# Radius of the spin diffusion barrier: ²⁹Si around a donor in silicon

## Problem

A neutral P donor sits at the origin of a silicon crystal in a field $B$ = 0.3 T along $z$. Polarization spreads among the ²⁹Si nuclei by flip-flops of neighbours, and the field of the donor electron detunes the two partners. Define the **barrier radius** as the distance from the donor at which the flip-flop rate is half its value far from the donor.

**Model data.** The entries of this list are assumed parameters, so all results are those of the model.

- Donor: spin 1/2 with $g$ = 2. The $z$ component of its moment is $m=\pm\mu_e$, with $\mu_e=g\mu_B/2$.
- Nuclei: spin 1/2, moment of magnitude $\mu_n$ = 0.55 $\mu_N$, distance between neighbours $a$ = 0.75 nm.
- Nuclear linewidth: the half width in field units is $B_L=\mu_0\mu_n/(4\pi a^3)$. The corresponding time is $T_{2n}=1/(\gamma B_L)$, with $\gamma=2\mu_n/\hbar$.
- Donor orbit (part 5): hydrogenic envelope with effective mass $m^*$ = 0.3 $m_e$. The electron density at a nucleus is $\eta$ = 200 times the envelope density.

The static dielectric constant is $\varepsilon$ = 11.7 (compiled value, Ioffe Institute, 300 K), taken here as independent of temperature.

Three cases are considered, each with a given temperature $T$ and an assumed correlation time $\tau$ of the donor spin:

| Case | $T$ | $\tau$ |
|---|---|---|
| A | 2 K | 100 s |
| B | 8 K | 1 ms |
| C | 20 K | 100 ns |

**Premises** (SI units).

- High field: couplings that change the total nuclear $I_z$ are dropped, and the donor acts through $m(t)$.
- $m(t)$ is a two-state Markov process in thermal equilibrium, unaffected by the nuclei.
- The nuclear pair lies on a radius in the plane $z=0$, with nucleus 1 at $r-a/2$ and nucleus 2 at $r+a/2$.
- The surrounding nuclei damp the coherence of the pair at the rate $1/T_{2n}$ and hold its population difference steady.
- In parts 1 to 4 the donor is a point dipole. Part 5 adds the contact field and keeps the point-dipole form for the dipolar field.

**Tasks.**

1. Find the flip-flop rate of a pair in the fluctuating donor field.
2. Find the constant moment $\mu_{\rm eff}$ that gives the same barrier as the fluctuating one, and its limits.
3. Derive the barrier radius $b$. Compare it with the radius at which the field of the constant moment $\mu_{\rm eff}$ equals $B_L$.
4. Evaluate both radii for cases A, B and C.
5. Add the contact field of the extended donor orbit and find the barrier radius again.

## Solution

### 1. Flip-flop rate

**Pair Hamiltonian.** Write the nuclear moments as $\mu_n\boldsymbol\sigma_1$ and $\mu_n\boldsymbol\sigma_2$, with Pauli matrices, and put the pair along $x$. With donor fields $B_1$ and $B_2$ at the two sites,

$$H=-\mu_n\left[(B+B_1)\sigma_{1z}+(B+B_2)\sigma_{2z}\right]+\mu_nB_L\left(\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2-3\sigma_{1x}\sigma_{2x}\right).$$

A flip-flop connects $|{\uparrow\downarrow}\rangle$ and $|{\downarrow\uparrow}\rangle$. In this subspace the applied field cancels. The dipolar term has equal diagonal elements and the off-diagonal element $(1+1-3)\mu_nB_L=-\mu_nB_L$. Up to a constant, and with Pauli matrices now acting on these two states,

$$H=-\frac{\hbar}{2}\left(\delta\,\sigma_z+\omega\,\sigma_x\right),\qquad \delta=\gamma(B_1-B_2),\qquad \omega=\gamma B_L. \tag{1}$$

The detuning $\delta$ contains the **difference** of the donor fields. A shift common to both nuclei drops out.

**Equations of motion.** Define the population difference $P=\langle\sigma_z\rangle$ and the coherence $c=\langle\sigma_x\rangle-i\langle\sigma_y\rangle$. The Heisenberg equation with the damping added gives

$$\dot c=\left(i\delta-\frac{1}{T_{2n}}\right)c-i\omega P,\qquad \dot P_{\rm ff}=\omega\,\mathrm{Im}\,c. \tag{2}$$

Here $\dot P_{\rm ff}$ is the flip-flop contribution to $\dot P$, which the surroundings compensate. The rate $W$ is defined by $\overline{\dot P_{\rm ff}}=-2WP$, where the bar averages over donor histories.

**Donor statistics.** Put $m=\mu_e s$ with $s=\pm1$, so that $\delta=\Delta\,s(t)$ with a constant amplitude $\Delta$. The Boltzmann distribution gives

$$\bar s=p=\tanh\frac{\mu_eB}{k_BT}. \tag{3}$$

Jumps into the state $s=\pm1$ occur at the rate $(1\pm p)/2\tau$. The conditional mean of $s$ therefore relaxes to $p$ at the rate $1/\tau$.

**Averaging.** Average (2) once as it stands and once multiplied by $s$. With $d=\overline{sc}$ and $s^2=1$,

$$\dot{\bar c}=i\Delta\,d-\frac{\bar c}{T_{2n}}-i\omega P,$$

$$\dot d=i\Delta\,\bar c-\frac{d}{T_{2n}}-\frac{d-p\,\bar c}{\tau}-i\omega pP.$$

Introduce the pure numbers

$$y=\Delta\,T_{2n},\qquad u=\frac{\tau}{T_{2n}},\qquad q=-i\omega T_{2n}P.$$

In the steady state the first equation reads $\bar c=q+iyd$. The second gives $(1+u)d=(p+iuy)\bar c+upq$. Eliminate $d$:

$$\bar c=q\,\frac{1+u+ipuy}{1+u+uy^2-ipy}.$$

Insert this in $\dot P_{\rm ff}$. The rate is set by the real part of the fraction:

$$\frac{W}{W_0}=\frac{(1+u)^2+u(1+u-p^2)\,y^2}{(1+u+uy^2)^2+p^2y^2},\qquad W_0=\frac{\omega^2T_{2n}}{2}. \tag{4}$$

$W_0$ is the rate far from the donor, where $y=0$. Reversing the sign of the nuclear moment reverses $y$. Since (4) is even in $y$, that sign has no effect.

For a static donor, $u\to\infty$, equation (4) becomes $W/W_0=1/(1+y^2)$ with $|y|=|B_1-B_2|/B_L$. The rate is halved where the field difference between neighbours equals the linewidth.

### 2. Effective moment

Set $W/W_0=1/2$ in (4) and clear the denominator:

$$u^2y^4+p^2(1+2u)\,y^2-(1+u)^2=0.$$

The left side is negative at $y=0$ and increases with $y^2$. There is thus one positive root $y_{1/2}$, and $W<W_0/2$ for $|y|>y_{1/2}$.

A constant moment has $y_{1/2}=1$, and $y$ is proportional to the moment. The fluctuating donor therefore gives the same barrier as a constant moment $\mu_{\rm eff}=\mu_e/y_{1/2}$. For $\zeta=(\mu_{\rm eff}/\mu_e)^2$ the condition is

$$(1+u)^2\zeta^2-p^2(1+2u)\,\zeta-u^2=0,$$

with the positive solution

$$\left(\frac{\mu_{\rm eff}}{\mu_e}\right)^2=\frac{p^2(1+2u)+\sqrt{p^4(1+2u)^2+4u^2(1+u)^2}}{2(1+u)^2}. \tag{5}$$

The quadratic in $\zeta$ equals $-u^2(1-p^4)\le0$ at $\zeta=p^2$ and $(1+2u)(1-p^2)\ge0$ at $\zeta=1$. Hence $p\mu_e\le\mu_{\rm eff}\le\mu_e$: the effective moment lies between the thermal mean and the full moment.

**Slow donor**, $\tau\gg T_{2n}$. Equation (5) gives $\mu_{\rm eff}\to\mu_e$ at any temperature. The same value holds for $p=1$ at any $\tau$.

**Fast donor**, $\tau\ll T_{2n}$. Replace $1+u$ and $1+2u$ by 1:

$$\left(\frac{\mu_{\rm eff}}{\mu_e}\right)^2\simeq\frac{p^2+\sqrt{p^4+4u^2}}{2}. \tag{6}$$

This has two limits.

- For $u\ll p^2$ the **thermal mean** remains, $\mu_{\rm eff}\simeq p\mu_e$. If also $\mu_eB\ll k_BT$, this is the Curie value $\mu_e^2B/k_BT=\mu^2B/3k_BT$, where $\mu^2=g^2\mu_B^2S(S+1)=3\mu_e^2$ for $S=1/2$.
- For $p^2\ll u\ll1$ the **residual fluctuation** remains, $\mu_{\rm eff}\simeq\mu_e\sqrt{\tau/T_{2n}}$.

The two limiting expressions are equal at $\tau=p^2T_{2n}$.

### 3. Barrier radius

In the plane $z=0$ the dipole field of the donor is

$$B_d(r)=-\frac{\mu_0}{4\pi}\frac{m}{r^3}.$$

Expand the difference between the two sites in powers of $a/r$:

$$B_1-B_2=-\frac{\mu_0m}{4\pi}\left[\frac{1}{(r-a/2)^3}-\frac{1}{(r+a/2)^3}\right]=-\frac{\mu_0m}{4\pi}\,\frac{3a}{r^4}\left[1+\frac{5a^2}{6r^2}+\dots\right]. \tag{7}$$

For $a\ll r$ keep the leading term. The barrier condition is $|B_1-B_2|=B_L$ with $m=\mu_{\rm eff}$:

$$\frac{\mu_0}{4\pi}\,\frac{3a\,\mu_{\rm eff}}{b^4}=\frac{\mu_0}{4\pi}\,\frac{\mu_n}{a^3},$$

$$\boxed{\,b=a\left(\frac{3\mu_{\rm eff}}{\mu_n}\right)^{1/4}} \tag{8}$$

The bracket is a ratio of two moments, so $b$ has the unit of $a$. By part 2, $b$ is independent of $\tau$ for a slow donor, scales as $\tau^{1/8}$ in the residual regime, and scales as $(B/T)^{1/4}$ in the Curie regime.

**Comparison radius.** For the constant moment $m=\mu_{\rm eff}$, setting the field itself equal to the linewidth, $|B_d|=B_L$, defines a different radius:

$$b_s=a\left(\frac{\mu_{\rm eff}}{\mu_n}\right)^{1/3},\qquad \frac{b_s}{b}=\left(\frac{b}{3a}\right)^{1/3}. \tag{9}$$

Thus $b_s>b$ when $b>3a$. For a static donor, $b_s$ is the radius at which a single nucleus is shifted by $B_L$, so nuclei in the range $b<r<b_s$ are shifted by more than a linewidth and still flip-flop at more than $W_0/2$. The power 1/3 belongs to the field, and the power 1/4 to its difference between neighbours.

### 4. Numbers

**Moments.** The data give $\mu_e$ = 9.27 × 10⁻²⁴ J/T and $\mu_n$ = 2.78 × 10⁻²⁷ J/T. Their ratio is $\mu_e/\mu_n$ = 3338, and $\gamma$ = 5.27 × 10⁷ s⁻¹ T⁻¹.

**Linewidth.**

$B_L$ = (1.00 × 10⁻⁷ T² m³/J) × (2.78 × 10⁻²⁷ J/T) / (4.22 × 10⁻²⁸ m³) = 6.58 × 10⁻⁷ T.

Then $T_{2n}=1/(\gamma B_L)$ = 28.8 ms. Since $\omega T_{2n}=1$, the undisturbed rate is $W_0=1/(2T_{2n})$ = 17.3 s⁻¹.

**Effective moments**, from (3) and (5):

| Case | $p$ | $p^2$ | $u$ | $\mu_{\rm eff}/\mu_e$ |
|---|---|---|---|---|
| A | 0.100 | 0.0101 | 3470 | 1.00 |
| B | 0.0252 | 6.34 × 10⁻⁴ | 0.0347 | 0.184 |
| C | 0.0101 | 1.02 × 10⁻⁴ | 3.47 × 10⁻⁶ | 0.0101 |

- Case A has $u\gg1$: the full moment acts.
- Case B has $p^2\ll u\ll1$: the residual limit gives $\sqrt u$ = 0.186.
- Case C has $u\ll p^2$: the Curie limit gives $\mu_eB/k_BT$ = 0.0101.

**Radii.** In case A, $3\mu_{\rm eff}/\mu_n$ = 1.00 × 10⁴, with fourth root 10.0. Hence $b$ = 10.0 × 0.75 nm = 7.50 nm.

The table also lists $b_{\rm fd}$, the root of $|B_1-B_2|=B_L$ with the unexpanded difference in (7).

| Case | $b/a$ | $b$ (nm) | $b_{\rm fd}$ (nm) | $b_s$ (nm) |
|---|---|---|---|---|
| A | 10.0 | 7.50 | 7.52 | 11.2 |
| B | 6.55 | 4.91 | 4.94 | 6.38 |
| C | 3.17 | 2.38 | 2.43 | 2.42 |

By (7), the leading relative correction to $b$ is $5a^2/(24b^2)$. In case C, which has the smallest radius, this is 2.1 %. The numerical root gives 2.0 %.

### 5. Contact field of the donor orbit

The normalized hydrogenic envelope density is

$$\rho(r)=\frac{e^{-2r/a_B}}{\pi a_B^3},\qquad a_B=a_0\,\varepsilon\,\frac{m_e}{m^*},$$

where $a_0$ is the Bohr radius. The data give $a_B$ = 2.06 nm. The Fermi contact field at a nucleus is

$$B_c(r)=\frac23\,\mu_0\,m\,\eta\,\rho(r).$$

It is proportional to $m(t)$, as the dipole field is. Parts 1 and 2 therefore carry over with the same $\mu_{\rm eff}$. The difference between the two sites is

$$B_c(r-a/2)-B_c(r+a/2)=\frac{4\mu_0m\eta}{3\pi a_B^3}\,\sinh\!\left(\frac{a}{a_B}\right)e^{-2r/a_B}.$$

**Contact field alone.** Equate this to $B_L$ with $m=\mu_{\rm eff}$ and solve for $r$:

$$b_c=\frac{a_B}{2}\ln\left[\frac{16}{3}\,\eta\,\frac{\mu_{\rm eff}}{\mu_n}\left(\frac{a}{a_B}\right)^3\sinh\frac{a}{a_B}\right]. \tag{10}$$

The exponential profile turns the fourth root into a logarithm.

**Both fields.** In the plane $z=0$ the contact and dipole fields have opposite signs. With $m=\mu_{\rm eff}$ and the leading term of (7),

$$\frac{B_1-B_2}{B_L}=e^{2(b_c-r)/a_B}-\left(\frac br\right)^4.$$

For $r\ge b$ the right side exceeds $-1$. An edge of the barrier in this range must therefore satisfy

$$e^{2(b_c-r)/a_B}=1+\left(\frac br\right)^4. \tag{11}$$

In all three cases the left side is the larger at $r=b$ and the smaller at $r=b_c$. For $r\ge b$ the logarithm of the ratio of left to right side has a slope of at most $2/b-2/a_B$. This is negative, because $b>a_B$ in all three cases. So (11) has one root $b_{\rm tot}$ beyond $b$, and it is the outer edge of the barrier.

| Case | $b$ (nm) | $b_c$ (nm) | $b_{\rm tot}$ (nm) | $(b/b_{\rm tot})^4$ |
|---|---|---|---|---|
| A | 7.50 | 11.4 | 11.2 | 0.200 |
| B | 4.91 | 9.66 | 9.60 | 0.0688 |
| C | 2.38 | 6.67 | 6.65 | 0.0163 |

The last column is the magnitude of the point-dipole field difference at the outer edge, in units of $B_L$, from the leading term of (7) with $m=\mu_{\rm eff}$. It is below 1 in each case, while the contact difference there is above 1 by (11).

Both radii climb from a plateau set by the thermal mean $p\mu_e$ to a plateau set by the full moment, which is the same at every temperature and is reached for $\tau\gg T_{2n}$. The plot shows the dipolar radius $b$ from (8) and the outer edge $b_{\rm tot}$ from (11) against $\tau$, at $B$ = 0.3 T and $T$ = 2, 8 and 20 K. The rise begins near $\tau=p^2T_{2n}$, so earlier at higher temperature, and the curves for different temperatures merge as the residual fluctuation takes over.

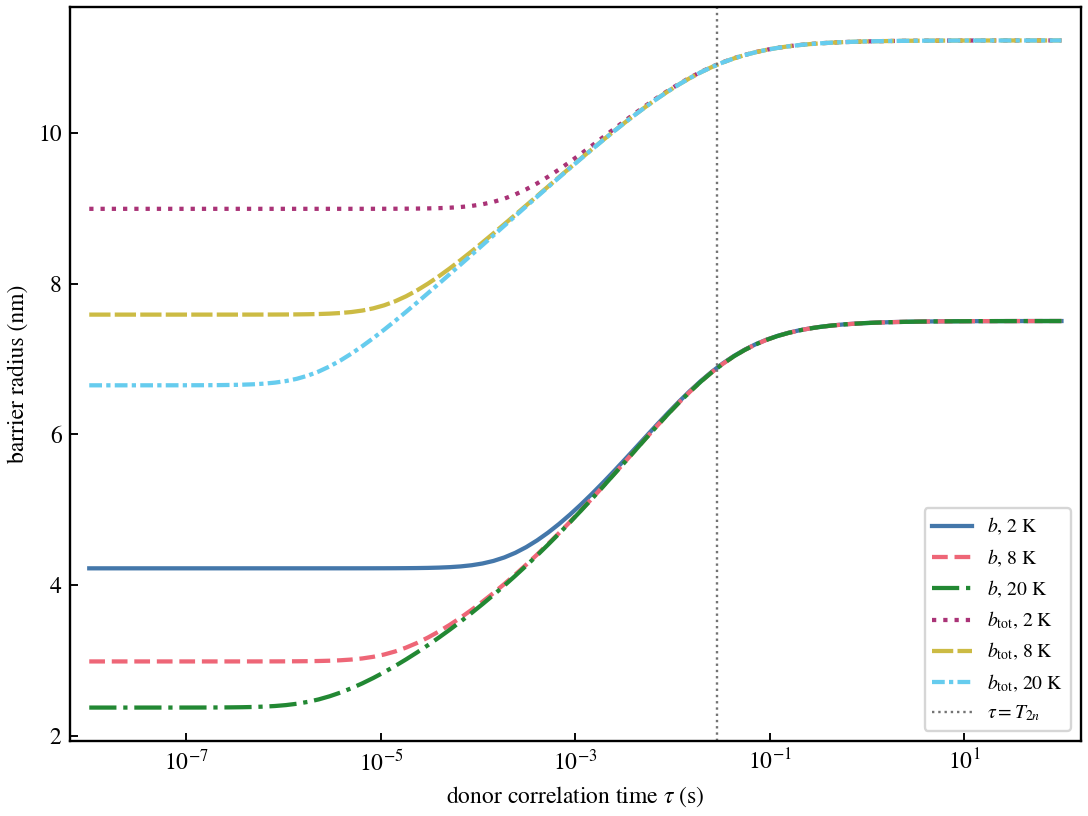

## Answer

For the point-dipole donor, $b=a(3\mu_{\rm eff}/\mu_n)^{1/4}$ with $\mu_{\rm eff}$ from (5), under the stated premises and for $a\ll b$. The radius is 7.50 nm with the full moment (A), 4.91 nm with the residual fluctuation (B), and 2.38 nm with the thermal mean (C).

With the assumed hydrogenic orbit, the contact field moves the outer edge out to 11.2 nm, 9.60 nm and 6.65 nm. From A to C the effective moment falls by a factor of 99.2. The dipolar radius then shrinks by a factor of 3.16, and the outer edge by a factor of 1.69.